# Which curve to use for the large chip

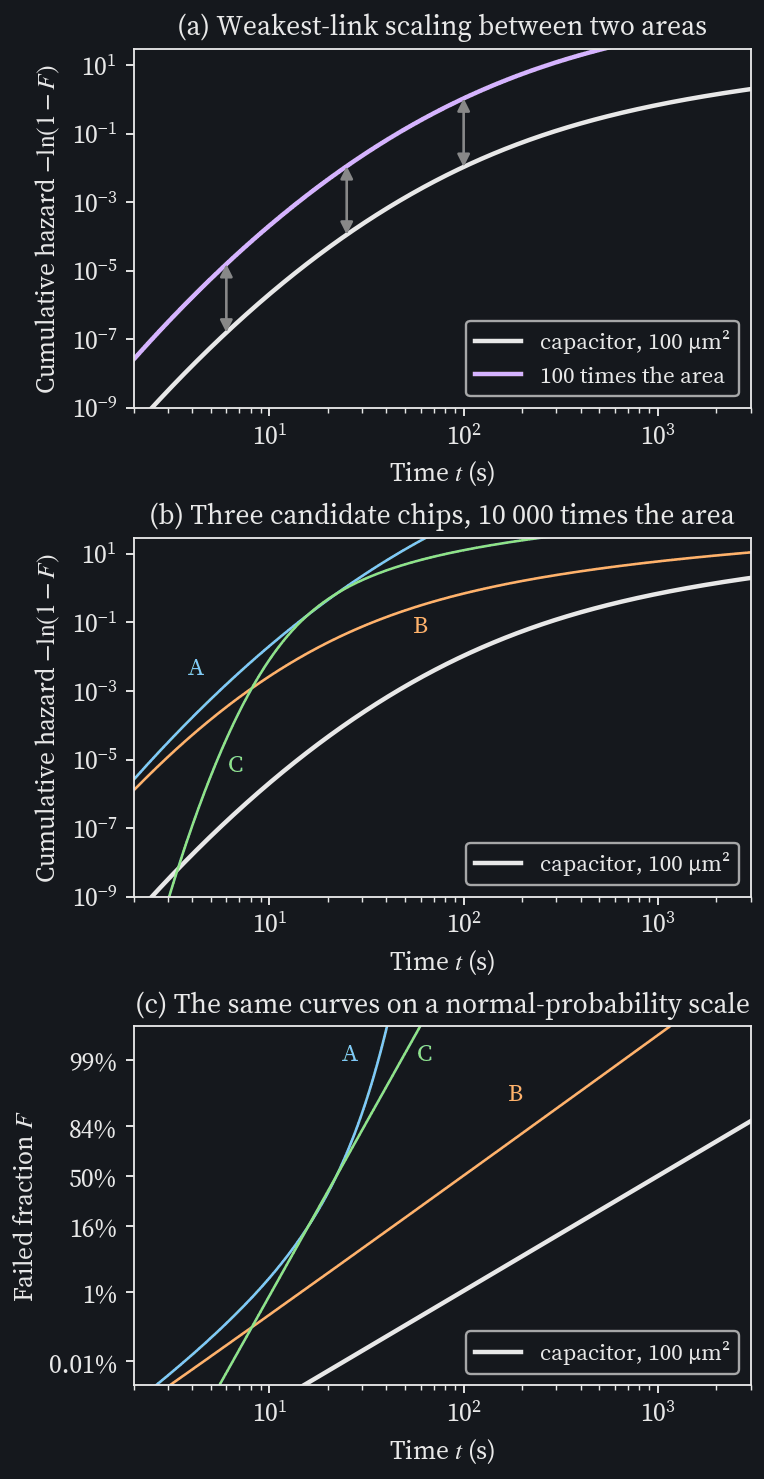

Hi Nilufar,

Use A for the chip, provided its parts fail independently and the first breakdown kills it. Survival probabilities then multiply, so the cumulative hazard $\Lambda=-\ln(1-F)$, with $F$ the failed fraction, grows in proportion to area. That is why the arrows in (a) are equally long.

In (b), ten thousand times the area means four decades above the white curve at every time. A keeps that distance. B is less than two decades above white at 100 s. C even drops below white at the far left, where the chip would outlast one of its own parts.

Panel (c) shows the price: the capacitor is lognormal (a straight line), but A bends. Don't refit it with a straight line like C.

For your other design, with 1000 times the capacitor area, you need no new curve. Half the chips have failed at $\Lambda=\ln 2\approx0.7$, so find $0.7/1000=7\times10^{-4}$ on the white curve in (a) and read the time below it. It must fall between the medians of A and the purple curve.

All this is a model calculation with round numbers for a thin HfO₂/SiO₂ gate stack. B includes strong variation shared by all parts of a chip; if yours has that, the area rule fails.

Mateus